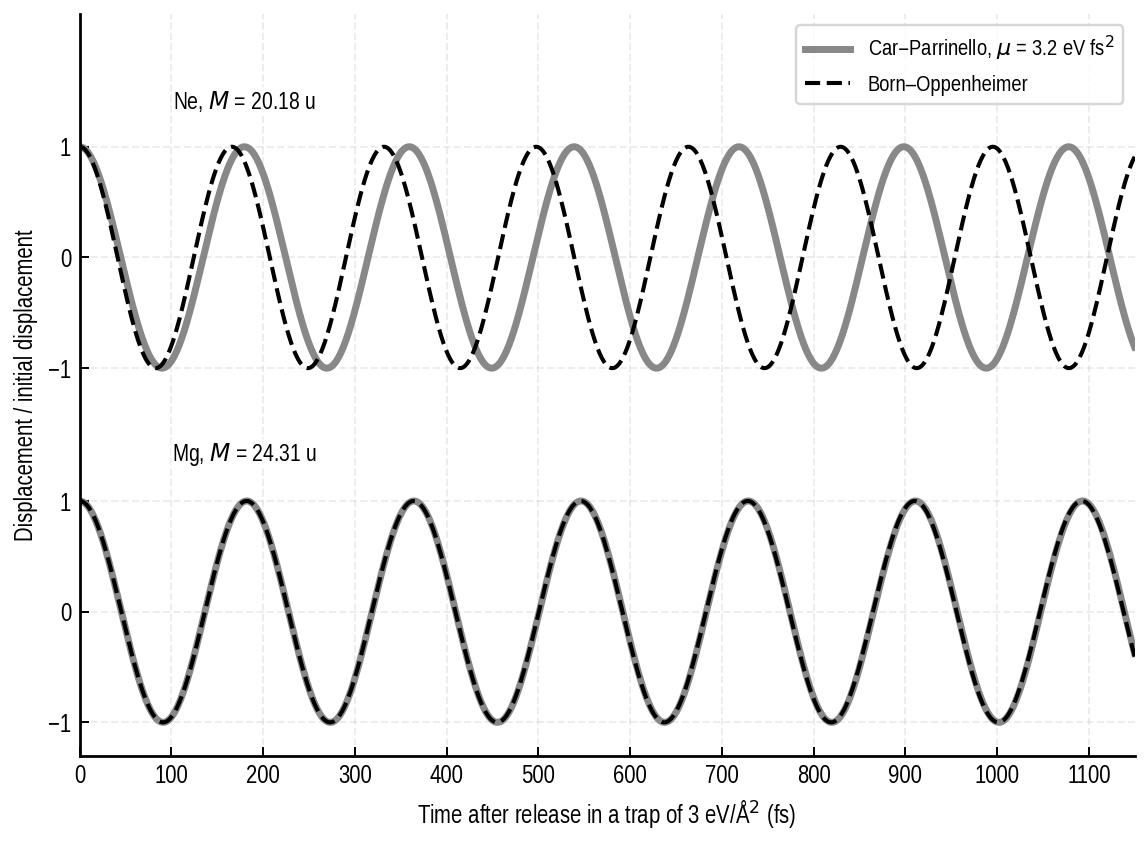

Two oscillators on the same spring differ in period only through their inertia. These curves therefore let you weigh the orbitals that a Car–Parrinello ion drags along, whose fictitious inertia is set by $\mu$. The curves are ideal harmonic motions, with the added mass $\Delta M$ taken to leading order from Hartree–Fock pseudo-orbitals of free atoms.

**1. Find opposite phase.** Follow the neon pair to the right until a grey crest stands directly above a dashed trough. Count the grey periods from release to that crest and call the number $N$. The dashed curve has completed $N+\tfrac12$.

**2. Turn the count into mass.** Period grows as the square root of mass, so

$$\frac{M+\Delta M}{M}=\left(\frac{N+\tfrac12}{N}\right)^2 .$$

Your $N$ should give $\Delta M\approx3.5$ u. Neither the spring constant nor the time axis was needed.

**3. Set a bound where nothing separates.** For magnesium, a shift of 5 fs at the last crest, near 1090 fs, would just show. The added mass is thus below about $2\times\tfrac{5}{1090}\times24.3\approx0.2$ u.

Neon's compact $2s2p$ shell resists being moved far more than magnesium's diffuse $3s$ pair. Since $\Delta M$ depends on $\mu$ and the pseudopotential, weigh again when you change either.